# Non-adiabatic ring polymer and its mapping-variable form

## Problem

An electron is shared between two traps in a model gate oxide. The diabatic states $|1\rangle$ and $|2\rangle$ place it on one trap or the other. A lattice coordinate $q$, with mass $\mu$ and momentum $\kappa$, shifts their energies:

$$\hat H=\hat H_0+U(\hat q)+V(\hat q),\qquad \hat H_0=\frac{\hat\kappa^2}{2\mu},\qquad V(q)=\varepsilon(q)\sigma_z+\Delta\sigma_x .$$

The $\sigma$ are Pauli matrices, and the eigenvalue $s=\pm1$ of $\sigma_z$ also labels the two states. The coupling $\Delta\neq0$ is a real constant, and $E=\sqrt{\varepsilon^2+\Delta^2}$. The functions $U$ and $\varepsilon$ are continuous, with $U-|\varepsilon|\ge\gamma q^2-U_0$ for constants $\gamma>0$ and $U_0$.

Let $\beta=1/k_BT$ and $Z=\mathrm{Tr}\,e^{-\beta\hat H}$. For constant real symmetric electronic matrices $A$ and $B$, the Kubo correlation function is

$$C(t)=\frac1{\beta Z}\int_0^\beta d\tau\,\mathrm{Tr}\big[Ae^{-\tau\hat H}B(t)e^{-(\beta-\tau)\hat H}\big],\qquad B(t)=e^{i\hat Ht/\hbar}Be^{-i\hat Ht/\hbar}.$$

For a ring of $P$ beads put $q_{P+1}=q_1$, $\beta_P=\beta/P$, $\omega_P=1/\beta_P\hbar$ and

$$H_{\rm ring}=\sum_{j=1}^P\Big[\frac{\kappa_j^2}{2\mu}+\frac{\mu\omega_P^2}{2}(q_{j+1}-q_j)^2+U(q_j)\Big],\qquad d\Gamma=\frac{d^P\kappa\,d^Pq}{(2\pi\hbar)^P}\,e^{-\beta_PH_{\rm ring}}.$$

Matrix products run from left to right with increasing $j$. Derive the following statements by two different methods, and state what each method assumes.

**(a) Partition function.** $Z$ is the limit for $P\to\infty$ of

$$Z_P=\int d\Gamma\;\mathrm{Tr}\prod_{j=1}^Pe^{-\beta_PV(q_j)}.\tag{1}$$

**(b) Kink pairs.** A kink is a change of diabatic state along the ring. Put $g=\beta_P\Delta$, $y_j=\beta_P\varepsilon(q_j)$, $L=\sum_jy_j$ and $L_{jk}=\sum_{j<l<k}y_l$. The trace in (1) is $2\cosh L+g^2K+O(g^4)$, where $K$ is the sum over kink pairs

$$K=\sum_{s=\pm1}\Big[\sum_{j<k}f(y_j)f(y_k)\,e^{-s(L-y_j-y_k-2L_{jk})}+\sum_jd(sy_j)\,e^{-s(L-y_j)}\Big],\tag{2}$$

$$f(y)=\frac{\sinh y}{y},\qquad d(y)=\frac{\sinh y-ye^{-y}}{2y^2},\qquad f(0)=1,\quad d(0)=\tfrac12 .$$

**(c) Mapping form.** Give each bead one set of Meyer–Miller–Stock–Thoss oscillators: dimensionless real two-vectors $x_j,p_j$ with Poisson brackets $\{x_{jn},p_{km}\}=\delta_{jk}\delta_{nm}/\hbar$. All variables move classically under

$$H=H_{\rm ring}+\frac12\sum_j\sum_{n,m}V_{nm}(q_j)\,(x_{jn}x_{jm}+p_{jn}p_{jm}-\delta_{nm}).\tag{3}$$

A matrix $B$ is represented by

$$h_B(x,p)=\eta_B(x)+\eta_B(p),\qquad \eta_B(x)=\tfrac12\big(x^{\mathsf T}Bx-\tfrac12\mathrm{Tr}B\big),$$

so that bead $j$ contributes $h_{V(q_j)}$ to (3). Brackets $\langle\cdots\rangle$ denote the average over initial values with density $\prod_j\pi^{-2}e^{-|x_j|^2-|p_j|^2}$. Define

$$W=\mathrm{Tr}\prod_jX_jM_jY_jM_j,\qquad X_j=2x_jx_j^{\mathsf T},\quad Y_j=2p_jp_j^{\mathsf T},\quad M_j=e^{-\beta_PV(q_j)/2},$$

and let $W_A$ be $W$ with $X_1$ replaced by $\tfrac12(AX_1+X_1A)$. With

$$C_P(t)=\frac1{Z_P}\int d\Gamma\,\langle W_A\,B_P(t)\rangle,\qquad B_P(t)=\frac1P\sum_jh_B\big(x_j(t),p_j(t)\big),\tag{4}$$

show that $Z_P=\int d\Gamma\,\langle W\rangle$ and that $C_P(0)\to C(0)$ as $P\to\infty$.

**(d) Rabi oscillation.** If $V$ is independent of $q$ and $A=B=\sigma_z$, then

$$C_P(t)=\frac{\varepsilon^2}{E^2}+\frac{\Delta^2}{E^2}D_P\cos\Omega t,\qquad \Omega=\frac{2E}{\hbar},\qquad D_P=\frac{\tanh\beta E}{2P\tanh(\beta E/2P)}.\tag{5}$$

The quantum function $C(t)$ has the same form and frequency, with $D_\infty=\tanh(\beta E)/\beta E$ in place of $D_P$.

## Route A: operator splitting and Gaussian moments

### A1. Partition function

The Trotter product formula gives

$$Z=\lim_{P\to\infty}\mathrm{Tr}\big(e^{-\beta_P\hat H_0/2}\,e^{-\beta_P(U+V)}\,e^{-\beta_P\hat H_0/2}\big)^P .$$

Under the trace, neighbouring kinetic factors merge. Insert position eigenstates at each of the $P$ potential factors. The kinetic factor is a unit matrix in the electronic states, with kernel

$$\langle q'|e^{-\beta_P\hat H_0}|q\rangle=\int\frac{d\kappa}{2\pi\hbar}\,e^{i\kappa(q'-q)/\hbar-\beta_P\kappa^2/2\mu}=\sqrt{\frac{\mu}{2\pi\beta_P\hbar^2}}\;e^{-\beta_P\mu\omega_P^2(q'-q)^2/2}.$$

The square root equals $\int d\kappa\,e^{-\beta_P\kappa^2/2\mu}/2\pi\hbar$, which supplies one momentum per bead. The scalar $U$ commutes with $V$ and joins the springs in $d\Gamma$. The matrices $e^{-\beta_PV(q_j)}$ remain in their order under the electronic trace, which gives (1).

### A2. Kink pairs

Since $V^2=E^2$, a bead with $\rho=\beta_PE=\sqrt{y^2+g^2}$ has

$$e^{-\beta_PV}=\cosh\rho-(y\sigma_z+g\sigma_x)\frac{\sinh\rho}{\rho}.$$

Expand in $g^2=\rho^2-y^2$. The derivative of the diagonal element with respect to $\rho^2$, at $g=0$, is

$$\frac1{2y}\Big[\sinh y-s\Big(\cosh y-\frac{\sinh y}{y}\Big)\Big]=d(sy).$$

Hence

$$\langle s|e^{-\beta_PV}|s\rangle=e^{-sy}+g^2d(sy)+O(g^4),\qquad \langle s|e^{-\beta_PV}|{-s}\rangle=-gf(y)+O(g^3).$$

The trace is a sum over closed sequences of states. A closed sequence contains an even number of off-diagonal elements, so odd powers of $g$ are absent. At order zero the two constant sequences give $2\cosh L$.

At order $g^2$ there are two contributions. In the first, off-diagonal elements stand at beads $j<k$ and give $g^2f(y_j)f(y_k)$. The beads between them are in state $-s$ and give $e^{sL_{jk}}$, while the other beads give $e^{-s(L-y_j-y_k-L_{jk})}$. In the second, one bead supplies $g^2d(sy_j)$ and the others give $e^{-s(L-y_j)}$. Their sum is (2), and the order-$\Delta^2$ term of $Z_P$ is $g^2\int d\Gamma\,K$.

### A3. Mapping form at $t=0$

For the components of one Gaussian vector, Wick's theorem gives

$$\langle x_nx_m\rangle=\tfrac12\delta_{nm},\qquad \langle x_nx_mx_ax_b\rangle=\tfrac14(\delta_{nm}\delta_{ab}+\delta_{na}\delta_{mb}+\delta_{nb}\delta_{ma}).$$

For symmetric $B$ it follows that $\langle X\,x^{\mathsf T}Bx\rangle=B+\tfrac12(\mathrm{Tr}B)\,\mathbb 1$, and therefore

$$\langle X\rangle=\mathbb 1,\qquad \langle X\,\eta_B(x)\rangle=\tfrac12B .\tag{6}$$

The same holds for $Y$ and $p$. The $2P$ vectors are independent, so each $X_j$ and $Y_j$ in $W$ averages to the unit matrix. Thus $\langle W\rangle=\mathrm{Tr}\prod_jM_j^2$, the trace in (1).

The estimator $B_P(0)$ has $2P$ terms, and by (6) each puts $B/2P$ in the place of one $X_j$ or $Y_j$. Write $N_1,\dots,N_{2P}$ for the list $M_1,M_1,\dots,M_P,M_P$. Then

$$\langle W_AB_P(0)\rangle=\frac1{2P}\sum_{l=0}^{2P}{}'\;\mathrm{Tr}\big[AN_1\cdots N_l\,B\,N_{l+1}\cdots N_{2P}\big].\tag{7}$$

A prime halves the two end terms; here they come from $\tfrac12(AB+BA)$ in the place of $X_1$.

Each Trotter factor is the product of $e^{-\beta_P\hat H_0/2}e^{-\beta_P(U+V)/2}$ and the same two factors in reverse order, that is, of two steps of length $\beta/2P$. The matrices $A$ and $B$ commute with $\hat H_0$ and $U$. Term $l$ of (7), integrated with $d\Gamma$, is therefore the product-formula value of $\mathrm{Tr}[Ae^{-\tau_l\hat H}Be^{-(\beta-\tau_l)\hat H}]$ at $\tau_l=l\beta/2P$. The primed sum is the trapezoidal rule for $\beta^{-1}\int_0^\beta d\tau$, so $C_P(0)\to C(0)$.

### A4. Rabi oscillation

For each bead, (3) gives $\hbar\dot x=Vp$ and $\hbar\dot p=-Vx$. The complex vector $z=x+ip$ thus obeys the Schrödinger equation $i\hbar\dot z=Vz$. For constant $V$ the solution is $z(t)=e^{-iVt/\hbar}z$, and $h_{\sigma_z}$ at time $t$ is $\tfrac12z^\dagger\sigma_z(t)z$.

Split $\sigma_z=\varepsilon V/E^2+\sigma_\perp$. The matrix $\sigma_\perp$ anticommutes with $V$ and satisfies $\sigma_\perp^2=\Delta^2/E^2$ and $iV\sigma_\perp=\Delta\sigma_y$. It evolves into $e^{2iVt/\hbar}\sigma_\perp$, so

$$\sigma_z(t)=\frac{\varepsilon V}{E^2}+\sigma_\perp\cos\Omega t+\frac\Delta E\,\sigma_y\sin\Omega t .$$

The $\sigma_y$ term contributes a multiple of $x_1p_2-x_2p_1$, where the subscripts denote components. This is odd in the bead's vector $x$, whereas $W_A$ is even, so its average vanishes. The other two terms form a real symmetric matrix, to which (7) applies with every $N_l=e^{-\beta V/2P}$.

The nuclear integrals cancel against those in $Z_P$, leaving the denominator $2\cosh\beta E$. Use $\sigma_\perp e^{-\tau V}=e^{\tau V}\sigma_\perp$ and $\mathrm{Tr}\,\sigma_\perp=\mathrm{Tr}\,\sigma_\perp V=0$. The normalised term at $\tau_l$ becomes

$$\frac{\varepsilon^2}{E^2}+\frac{\Delta^2}{E^2}\,\frac{\cosh[(\beta-2\tau_l)E]}{\cosh\beta E}\cos\Omega t .$$

Summing the two geometric series contained in the hyperbolic cosine gives

$$\frac1{2P}\sum_{l=0}^{2P}{}'\cosh\Big[\beta E\Big(1-\frac lP\Big)\Big]=\frac{\sinh\beta E}{2P\tanh(\beta E/2P)},$$

which proves (5).

In $C(t)$ the $\sigma_y$ term also drops out, because $\int_0^\beta e^{-(\beta-\tau)V}\sigma_ze^{-\tau V}d\tau$ is symmetric and $\sigma_y$ is antisymmetric. The mean of $\cosh[(\beta-2\tau)E]$ over $\tau$ is $\sinh(\beta E)/\beta E$, which gives $D_\infty$.

## Route B: Brownian loops, bosons and spin precession

### B1. Partition function

Expand $e^{-\beta\hat H}$ in a Dyson series in the bounded operator $\Delta\sigma_x$. Each factor $-\Delta\sigma_x$ reverses $s$, so the trace keeps even orders $2r$. Between reversals the lattice evolves with the scalar Hamiltonian $\hat H_0+U+s\varepsilon$. The Feynman–Kac formula then gives

$$Z=\int d\nu[q]\;e^{-\int_0^\beta U\,d\tau}\sum_{r=0}^\infty\Delta^{2r}\sum_{s(0)=\pm1}\int_{0<\theta_1<\dots<\theta_{2r}<\beta}d^{2r}\theta\;e^{-\int_0^\beta s(\tau)\,\varepsilon(q(\tau))\,d\tau}.\tag{8}$$

Here $s(\tau)$ changes sign at each kink time $\theta_i$, and $\nu$ is the Wiener measure on closed paths, with the starting point integrated over. Under $\nu$, the values $q_j=q((j-1)\beta_P)$ have as their joint density a product of normalised Gaussians in $q_{j+1}-q_j$, each of variance $\hbar^2\beta_P/\mu$. This density is the spring factor of $d\Gamma$ after its momenta have been integrated out.

The sum over $r$ is $\mathrm{Tr}\,R(0,\beta)$, where $R$ solves

$$\partial_\tau R(\tau',\tau)=-R(\tau',\tau)\,V(q(\tau)),\qquad R(\tau',\tau')=\mathbb 1,$$

as iteration of this equation in $\Delta$ shows. Replace the path inside $U$ and $V$ by the staircase that equals $q_j$ throughout cell $j$, the interval from $(j-1)\beta_P$ to $j\beta_P$. The equation then has constant coefficients in each cell, so $R(0,\beta)=\prod_je^{-\beta_PV(q_j)}$, and (8) becomes $Z_P$.

Brownian paths are continuous, so the staircase converges uniformly and the integrand converges path by path. Since $\|V\|\le|\varepsilon|+|\Delta|$, the integrand is bounded for every $P$ by

$$2e^{\beta(|\Delta|+U_0)}\exp\big[-\beta\gamma\min_\tau q(\tau)^2\big].$$

The integral of the last factor over the loop's starting point is a constant plus the loop's spatial extent, whose mean is finite. Dominated convergence gives $Z_P\to Z$.

### B2. Kink pairs

On the staircase, the $r=0$ term of (8) is $2\cosh L$. The $r=1$ term is an integral over the times of two kinks, with state $-s$ between them and $s$ outside.

A kink at the fraction $u$ of cell $j$ divides that cell between the two states. For either direction of the change, its time integral gives

$$\beta_P\int_0^1du\;e^{-y_ju+y_j(1-u)}=\beta_Pf(y_j).$$

For kinks in cells $j<k$, the undivided cells contribute $e^{-s(L-y_j-y_k-2L_{jk})}$, because those between the kinks enter with reversed sign.

If both kinks lie in cell $j$, a fraction $w$ apart, the first can occupy a range $1-w$ of the cell. This gives

$$\beta_P^2\int_0^1dw\,(1-w)\,e^{-sy_j(1-2w)}=\beta_P^2\,d(sy_j),$$

multiplied by $e^{-s(L-y_j)}$ from the other cells. Multiplying by $\Delta^2$ and summing over cells and over $s$ yields $g^2K$. The second sum in (2) is thus the weight of kink pairs within one bead.

### B3. Mapping form at $t=0$

Introduce two bosons $a_n=(\hat x_n+i\hat p_n)/\sqrt2$ with $[\hat x_n,\hat p_m]=i\delta_{nm}$, and identify $|n\rangle=a_n^\dagger|0\rangle$. For real symmetric $B$, the operator

$$\hat B=\sum_{n,m}B_{nm}a_n^\dagger a_m=\frac12\sum_{n,m}B_{nm}(\hat x_n\hat x_m+\hat p_n\hat p_m-\delta_{nm})$$

conserves the number of quanta and acts as the matrix $B$ on the one-quantum states. Taking $B=V(q_j)$, with numbers in place of operators, gives the bead terms of (3).

The one-quantum wave functions are

$$\langle x|n\rangle=\sqrt{2/\pi}\;x_ne^{-|x|^2/2},\qquad \langle p|n\rangle=-i\sqrt{2/\pi}\;p_ne^{-|p|^2/2}.$$

Hence $\langle n|x\rangle\langle x|m\rangle=\pi^{-1}e^{-|x|^2}X_{nm}$, and likewise for $p$ and $Y$. Insert the completeness relation of the states $|x\rangle$ at the start of each cell, and that of the states $|p\rangle$ at its midpoint, each projected on the one-quantum space. These insertions are identities, and each half cell propagates with $M_j$. Therefore $\mathrm{Tr}\,R(0,\beta)=\langle W\rangle$ on the staircase.

In ladder operators,

$$\eta_B(\hat x)=\tfrac12\hat B+\hat Q,\qquad \eta_B(\hat p)=\tfrac12\hat B-\hat Q,\qquad \hat Q=\tfrac14\sum_{n,m}B_{nm}(a_na_m+a_n^\dagger a_m^\dagger).$$

The operator $\hat Q$ changes the number of quanta by two, so its matrix elements between one-quantum states vanish. Weighting a completeness relation with $\eta_B$ therefore inserts $B/2$ at that time. With $\tau_l=l\beta/2P$, and a prime that halves the end terms,

$$\langle W_AB_P(0)\rangle=\frac1{2P}\sum_{l=0}^{2P}{}'\;\mathrm{Tr}\big[A\,R(0,\tau_l)\,B\,R(\tau_l,\beta)\big].\tag{9}$$

For each continuous path this sum tends to the mean over $\tau$. The bound of B1, multiplied by $\|A\|\|B\|$, allows the limit to be taken under $\int d\nu$. The Feynman–Kac formula identifies the result as $ZC(0)$, so $C_P(0)\to C(0)$.

### B4. Rabi oscillation

From the components of one bead's vectors form

$$S_x=x_1x_2+p_1p_2,\qquad S_y=x_1p_2-x_2p_1,\qquad S_z=\tfrac12(x_1^2+p_1^2-x_2^2-p_2^2).$$

Their brackets are $\{S_x,S_y\}=2S_z/\hbar$ and its cyclic permutations. We have $h_{\sigma_z}=S_z$, and for constant $V$ the quantity $h_V=\varepsilon S_z+\Delta S_x$ is conserved. The equations of motion give

$$\hbar\dot S_z=2\Delta S_y,\qquad \hbar\dot S_y=2(\varepsilon S_x-\Delta S_z),\qquad \hbar^2\ddot S_z=4(\varepsilon h_V-E^2S_z).$$

Average the last equation as in (4). For $B=V$ every trace in (9) equals $\mathrm{Tr}[\sigma_zVe^{-\beta V}]=2\varepsilon\cosh\beta E$, so the normalised average of $h_V$ is $\varepsilon$. Thus

$$\hbar^2\ddot C_P=4(\varepsilon^2-E^2C_P).\tag{10}$$

The initial slope is zero, because $S_y$ is odd in $x$ and $W_A$ is even.

By (9), the initial value is the trapezoidal mean of

$$G(\tau)=\frac{\mathrm{Tr}[\sigma_ze^{-\tau V}\sigma_ze^{-(\beta-\tau)V}]}{2\cosh\beta E}.$$

The identity $[V,[V,\sigma_z]]=4(E^2\sigma_z-\varepsilon V)$ gives $G''=4(E^2G-\varepsilon^2)$, with $G(0)=G(\beta)=1$. The solution is

$$G(\tau)=\frac{\varepsilon^2}{E^2}+\frac{\Delta^2}{E^2}\,\frac{\cosh[(\beta-2\tau)E]}{\cosh\beta E}.$$

Put $\xi=\beta E/2P$, and let $v$ be the value of $(\beta-2\tau)E$ at the middle of an interval. That interval's trapezoid contains

$$\tfrac12[\cosh(v+\xi)+\cosh(v-\xi)]=\tfrac12\coth\xi\,[\sinh(v+\xi)-\sinh(v-\xi)].$$

The sum over the $2P$ intervals telescopes to $\coth\xi\,\sinh\beta E$. Hence $C_P(0)=(\varepsilon^2+\Delta^2D_P)/E^2$, and the solution of (10) is (5).

The same double commutator in the Heisenberg equation for $\sigma_z(t)$ shows that $C(t)$ obeys (10). Its initial slope is proportional to $G(\beta)-G(0)=0$. Its initial value is the mean of $G$, which gives $D_\infty$.

## Values for a model trap pair

Take $T=$ 300 K and assumed constant parameters $\varepsilon=$ 30 meV and $\Delta=$ 40 meV. The model has $\beta E=$ 1.93, $\Omega=$ 1.52 × 10¹⁴ rad/s and a period of 41.4 fs. For every $P$, the correlation function oscillates at this frequency about $\varepsilon^2/E^2=$ 0.360. The amplitude depends on $P$ through $D_P/D_\infty=\xi\coth\xi$, which tends to 1.

The plot below shows $D_P$ from (5) against $\beta E$ for $P=1$, 4 and 16, together with the quantum value $D_\infty$, and marks the model's $\beta E=$ 1.93. A ring of $P$ beads follows the quantum curve while $\beta E\ll 2P$. At lower temperatures $D_P$ levels off at $1/2P$, whereas $D_\infty$ keeps falling as $1/\beta E$, so the number of beads needed for a given relative accuracy grows in proportion to $\beta E$.

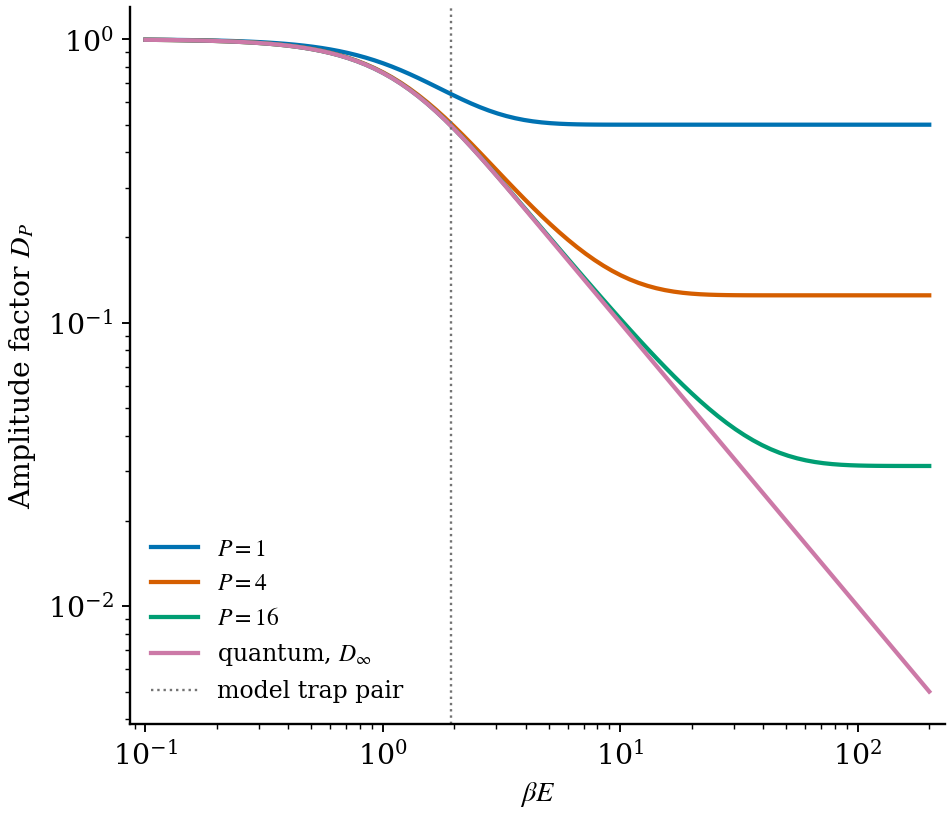

| $P$ | Amplitude $\Delta^2D_P/E^2$ | $D_P/D_\infty$ |
|---|---|---|
| 1 | 0.4106 | 1.2939 |
| 4 | 0.3235 | 1.0194 |
| 16 | 0.3177 | 1.0012 |
| $\infty$ | 0.3174 | 1 |

## What each route assumes

**Both routes** use a canonical ensemble and a diabatic basis in which the kinetic energy is a unit matrix in the electronic states. They take $V$, $A$ and $B$ real and symmetric, with $A$, $B$ and $\Delta$ independent of $q$.

Both adopt classical motion under (3) as the definition of $C_P(t)$ for $t>0$. The initial conditions carry the weight $d\Gamma$ times the Gaussian density times $W_A$. This weight differs from $e^{-\beta_PH}$, which cannot be normalised: $V$ has the eigenvalue $-E$, so $H$ is unbounded below. Statements (a) to (c) allow any $\varepsilon(q)$ that meets the conditions of the problem. Statement (d) has the further premise that $V$ is independent of $q$.

**Route A** takes from the Trotter product formula the convergence of the split propagator under the trace, including the traces with $A$ and $B$ inserted. It treats $x$ and $p$ as auxiliary Gaussian variables and needs their moments up to fourth order. Its closed forms in (b) and (d) use the two-state identity $V^2=E^2$, and its dynamics uses the linearity of Hamilton's equations in $z$.

**Route B** takes the Feynman–Kac formula for scalar potentials and the Dyson series for a bounded coupling. It obtains the limit $P\to\infty$ from the continuity of the paths and the lower bound on $U-|\varepsilon|$. It treats $x$ and $p$ as eigenvalues of oscillator operators and needs the conservation of the number of quanta, with projection on the one-quantum space at each insertion. Its dynamics uses the closure of $S_x$, $S_y$ and $S_z$ under the Poisson bracket.